Axial depletion and the compensating temperature ramp in a hot-wall carbon reactor

1. The question and its conventions

Methane enters a hot-wall tube at z = 0 and leaves at z = L. On the wall it deposits pyrolytic carbon by the model reaction

CH₄ → C(solid) + 2 H₂.

Downstream the gas holds less methane, so at one fixed temperature the deposition rate falls along the tube. The task is to find the temperature profile T(z) that keeps the rate the same at every z.

The symbols are these.

r: moles of methane consumed, and so of carbon deposited, per unit wall area and time
C: methane concentration, C₀ at the inlet
y: methane mole fraction, y₀ at the inlet
c: total gas concentration, so that C = c y
F: molar flow of methane, F₀ at the inlet
X = 1 − F/F₀: conversion
p and S: inner perimeter and cross-section of the tube, both constant
R: gas constant

The rate law is r = k(T) Cⁿ with k(T) = k∞ exp(−E/(RT)), where n and E are positive constants. The gas is in steady plug flow at uniform pressure: composition, velocity and temperature depend on z alone, and nothing diffuses along the axis. Gas and wall share the temperature T(z), with T(0) = T₀. The feed is methane in a diluent that does not react.

One simplification is made on purpose. The total concentration c is held at its inlet value, so the 1/T change of gas density is left out. Section 6 puts it back.

The worked case has T₀ = 1350 K, y₀ = 0.5, a tube length of 60 cm and an exit conversion X_L = 0.3. The order n = 1 and the activation energy E = 300 kJ/mol are assumed parameters, so the temperatures found below belong to this model.

The result to be derived has three parts:

X is linear in z,
1/T(z) = 1/T₀ + (nR/E) ln[(1 − X)/(1 + εX)], with ε = y₀,
ΔT = T − T₀ ≈ nRT₀²(1 + ε)X/E to first order in X.

2. First derivation: count moles, then invert the rate law

Step 1. Take a slice of tube between z and z + dz. Its wall area is p dz.

Predict: what is the methane balance of the slice?

Methane that enters and does not leave has been deposited, so F(z) − F(z + dz) = p r dz, or

dF/dz = −p r.

With F = F₀(1 − X) this becomes

dX/dz = p r/F₀.

Step 2. Now demand uniform deposition: r has its inlet value r₀ = k(T₀)C₀ⁿ everywhere.

Predict: what shape does X(z) take?

The right-hand side is a constant and X(0) = 0, so

X = p r₀ z/F₀ = X_L z/L.

The conversion is linear in z. This step has used neither the order n nor the activation energy E.

Step 3. The rate law needs C, so the change in the total number of gas molecules has to be counted.

Predict: when one methane molecule reacts, by how much does the number of gas molecules change?

One is lost and two are formed, a net gain of one. If the total molar flow at the inlet is F₀/y₀, then at conversion X it is

F₀/y₀ + F₀X = (F₀/y₀)(1 + y₀X).

Call the expansion factor ε = y₀. The methane fraction is the methane flow divided by the total flow:

y = F₀(1 − X)/[(F₀/y₀)(1 + εX)] = y₀(1 − X)/(1 + εX).

Since c is held fixed,

C = C₀(1 − X)/(1 + εX).

Methane is thinned out twice: the numerator counts its consumption, and the denominator counts its dilution by the extra hydrogen.

Step 4. Set the local rate equal to the inlet rate:

k(T)Cⁿ = k(T₀)C₀ⁿ.

Predict: which operation frees T from the exponential?

Take logarithms. The factor k∞ cancels, and

−E/(RT) + n ln C = −E/(RT₀) + n ln C₀.

Solve for 1/T:

1/T = 1/T₀ + (nR/E) ln(C/C₀).

Insert the concentration from step 3:

1/T(z) = 1/T₀ + (nR/E) ln[(1 − X)/(1 + εX)], with X = X_L z/L.

Check the sign. For 0 < X < 1 the argument of the logarithm is below 1, the logarithm is negative, 1/T is smaller than 1/T₀, and T is above T₀. The tube has to get hotter downstream.

A finite positive temperature requires the right-hand side to be positive, that is,

n ln[(1 + εX)/(1 − X)] < E/(RT₀).

This bound has a direct meaning: k(T) stays below k∞ at every finite temperature, so the ramp cannot raise k without limit.

Step 5. For small X, expand both sides.

Predict: what is the first-order term of ln[(1 + εX)/(1 − X)]?

The two parts give ln(1 + εX) = εX + … and −ln(1 − X) = X + …, so the sum is (1 + ε)X + …. On the temperature side,

1/T₀ − 1/T = ΔT/(T₀T),

which is ΔT/T₀² to first order. Therefore

ΔT ≈ nRT₀²(1 + ε)X/E.

The first derivation is complete.

3. Second derivation: travel with the gas

This route starts again from the flow equations. It uses neither the mole table of step 3 nor the inversion of step 4. It follows a thin disc of gas as it moves, and finds how fast the disc must be heated.

Step 1. Let u(z) be the gas velocity, with u₀ at the inlet. The total molar flow is S c u, and the methane flow is S c u y. Each mole deposited adds one net mole to the gas and removes one mole of methane. With uniform rate r₀, define

β = p r₀/(S c),

a constant with the unit of inverse time. The two balances are

du/dz = β,
d(u y)/dz = −β.

Predict: what equation does y alone obey?

Expand the second balance and use the first: u dy/dz + yβ = −β, so

u dy/dz = −β(1 + y).

Step 2. Let t be the time since the disc entered, so dz/dt = u. Along the path of the disc, u d/dz is d/dt. Hence

dy/dt = −β(1 + y),
du/dt = βu.

Both equations are linear, with the solutions

1 + y = (1 + y₀) exp(−βt),
u = u₀ exp(βt),
z = (u₀/β)[exp(βt) − 1].

Predict: is the conversion linear in the time t, or in the distance z?

Form the conversion from the methane flow, X = 1 − u y/(u₀y₀). The product of the first two solutions is u(1 + y) = u₀(1 + y₀), so u y = u₀(1 + y₀) − u. Then

X = (u − u₀)/(u₀y₀) = [exp(βt) − 1]/y₀ = βz/(u₀y₀).

The conversion is linear in z and exponential in t. The gas speeds up as it reacts, and each later centimetre of wall has less time to act on a given disc.

The transit time follows from exp(βt) = 1 + y₀X_L at the exit. Divided by L/u₀, the time at constant inlet velocity, it is ln(1 + y₀X_L)/(y₀X_L) = 0.932 in the worked case.

Step 3. The disc must meet the same deposition rate at all times.

Predict: what does this say about the time derivative of ln r?

It is zero. Since ln r = ln k∞ − E/(RT) + n ln(c y) and c is constant,

−(E/R) d(1/T)/dt + (n/y) dy/dt = 0.

Insert dy/dt from step 2:

d(1/T)/dt = −(nR/E) β(1 + y)/y.

This is the heating programme of the moving disc. As y falls, the factor (1 + y)/y = 1 + 1/y grows, so 1/T must fall faster.

Step 4. Integrate over time. Put q = exp(βt), so β dt = dq/q. The solution for y gives y = (1 + y₀ − q)/q, and hence

(1 + y)/y = (1 + y₀)/(1 + y₀ − q).

The integral needed is

J = ∫ from 1 to q of (1 + y₀)/[s(1 + y₀ − s)] ds.

Predict: into which two simple fractions does the integrand split?

It is 1/s + 1/(1 + y₀ − s), as putting the two over a common denominator confirms. Therefore

J = ln q − ln[(1 + y₀ − q)/y₀] = ln[y₀q/(1 + y₀ − q)].

Step 2 gave q = 1 + y₀X, and so 1 + y₀ − q = y₀(1 − X). The factors y₀ cancel:

J = ln[(1 + y₀X)/(1 − X)].

With ε = y₀, the integrated heating programme is

1/T = 1/T₀ − (nR/E)J = 1/T₀ + (nR/E) ln[(1 − X)/(1 + εX)].

Step 5. The small-X form comes from the start of the journey, with no expansion of the logarithm. At t = 0 the heating equation reads

dT/dt = (nRT₀²/E) β(1 + y₀)/y₀.

At the same moment dX/dt = β/y₀. Divide the two rates:

dT/dX = nRT₀²(1 + ε)/E at X = 0.

This is the coefficient found in the first derivation.

4. The profile in numbers

At the exit of the worked tube the methane concentration is a fraction 0.609 of its inlet value. At order n = 1 and a wall held at T₀, gas of this composition would deposit at the fraction 0.609 of the inlet rate. The ramp has to make up this factor.

The law gives these temperatures:

z = 0: X = 0, T = 1350 K
z = L/4: X = 0.0750, T = 1355.8 K
z = L/2: X = 0.150, T = 1362.0 K
z = 3L/4: X = 0.225, T = 1368.5 K
z = L: X = 0.3, T = 1375.5 K

The total rise is 25.5 K. The first-order formula gives 22.7 K.

Predict: does the first-order formula lie below the full law for every X between 0 and 1 at which the law gives a finite temperature?

Differentiate the full law:

dT/dX = (nRT²/E)(1 + ε)/[(1 − X)(1 + εX)].

The denominator equals 1 − (1 − ε)X − εX². For 0 < X < 1 and 0 < ε ≤ 1 it is below 1, and T is above T₀. The slope is therefore larger than at the inlet, and the full law lies above its inlet tangent. The answer is yes.

Conversion X is varied in the plot of the required temperature rise, with T₀ = 1350 K, y₀ = 0.5, n = 1 and E = 300 kJ/mol held fixed. The full law and the first-order formula start together at the inlet and separate as X grows. At the exit of the worked tube, marked by the vertical line, they differ by 2.8 K, and beyond it the gap widens rapidly.

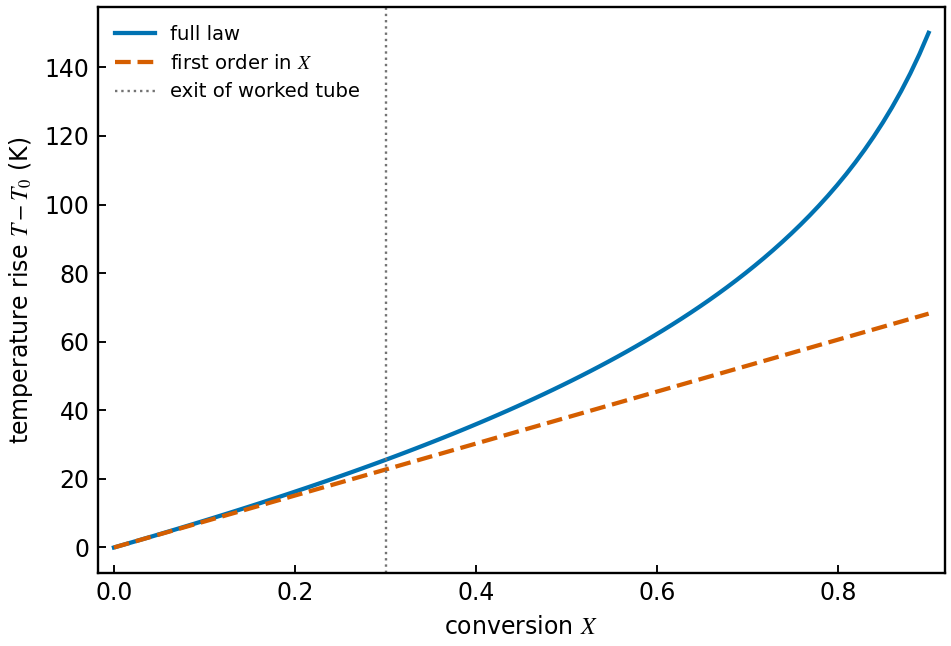

In terms of distance, dT/dz = (X_L/L) dT/dX. The required gradient is 0.379 K/cm at the inlet and 0.489 K/cm at the exit. A linear conversion thus calls for a temperature profile that steepens downstream.

5. What each route assumes

Both routes share the premises of section 1: steady plug flow, one wall reaction, a rate that depends on methane alone, constant n and E, equal gas and wall temperatures, uniform pressure, and a deposit too thin to change p or S. Both hold c fixed in the rate law. They use these premises in different places.

The first route
– obtains the linear conversion from the methane balance, a constant perimeter and a uniform rate; a fixed c is not needed for that step;
– obtains the composition from stoichiometry, without a velocity;
– uses the fixed c once, to turn the mole fraction y into the concentration C;
– compares each position directly with the inlet, so it needs no derivative of T.

The second route
– needs a velocity, and so uses the cross-section S and the fixed c in both flow balances;
– assumes that T is differentiable along the path, because it builds the profile from a heating rate;
– needs the starting value T(0) = T₀ as an initial condition;
– yields the transit time as well, which the first route does not contain.

Predict: if c varied along the tube, which results of the second route would change?

Replace u by the molar flux c u. The balances become d(c u)/dz = p r₀/S and d(c u y)/dz = −p r₀/S, which have the same form as before. The composition y(z) and the linear X(z) therefore survive. The transit time changes, because it depends on u itself, and so does the temperature law, because the rate depends on C = c y.

6. Two exercises with answers

Exercise A. Put the density change back. At uniform pressure an ideal gas has c proportional to 1/T. Find the new condition for uniform deposition and its first-order solution.

Predict: will the required rise be larger or smaller?

Answer. The concentration gains a factor T₀/T:

C = C₀(T₀/T)(1 − X)/(1 + εX).

Equal rates at z and at the inlet now require

(E/R)(1/T₀ − 1/T) − n ln(T/T₀) = n ln[(1 + εX)/(1 − X)].

To first order the left-hand side is ΔT[E/(RT₀²) − n/T₀]. Hence, for E > nRT₀,

ΔT ≈ nRT₀²(1 + ε)X/(E − nRT₀).

The rise is larger, because heating also thins the gas. Relative to the earlier first-order formula it grows by the factor E/(E − nRT₀) = 1.04 in the worked case. Solving the full condition at the exit gives a rise of 26.6 K, against 25.5 K with the density change left out.

Exercise B. Replace the diluted feed by pure methane and keep T₀, n, E and X_L the same. Find the exit temperature.

Predict: which quantity in the law changes?

Answer. The expansion factor becomes ε = 1, and the law reads

1/T = 1/T₀ + (nR/E) ln[(1 − X)/(1 + X)].

The exit temperature is 1382.0 K, a rise of 32.0 K. The fraction of methane consumed is the same as before. The extra rise compensates the stronger dilution by hydrogen.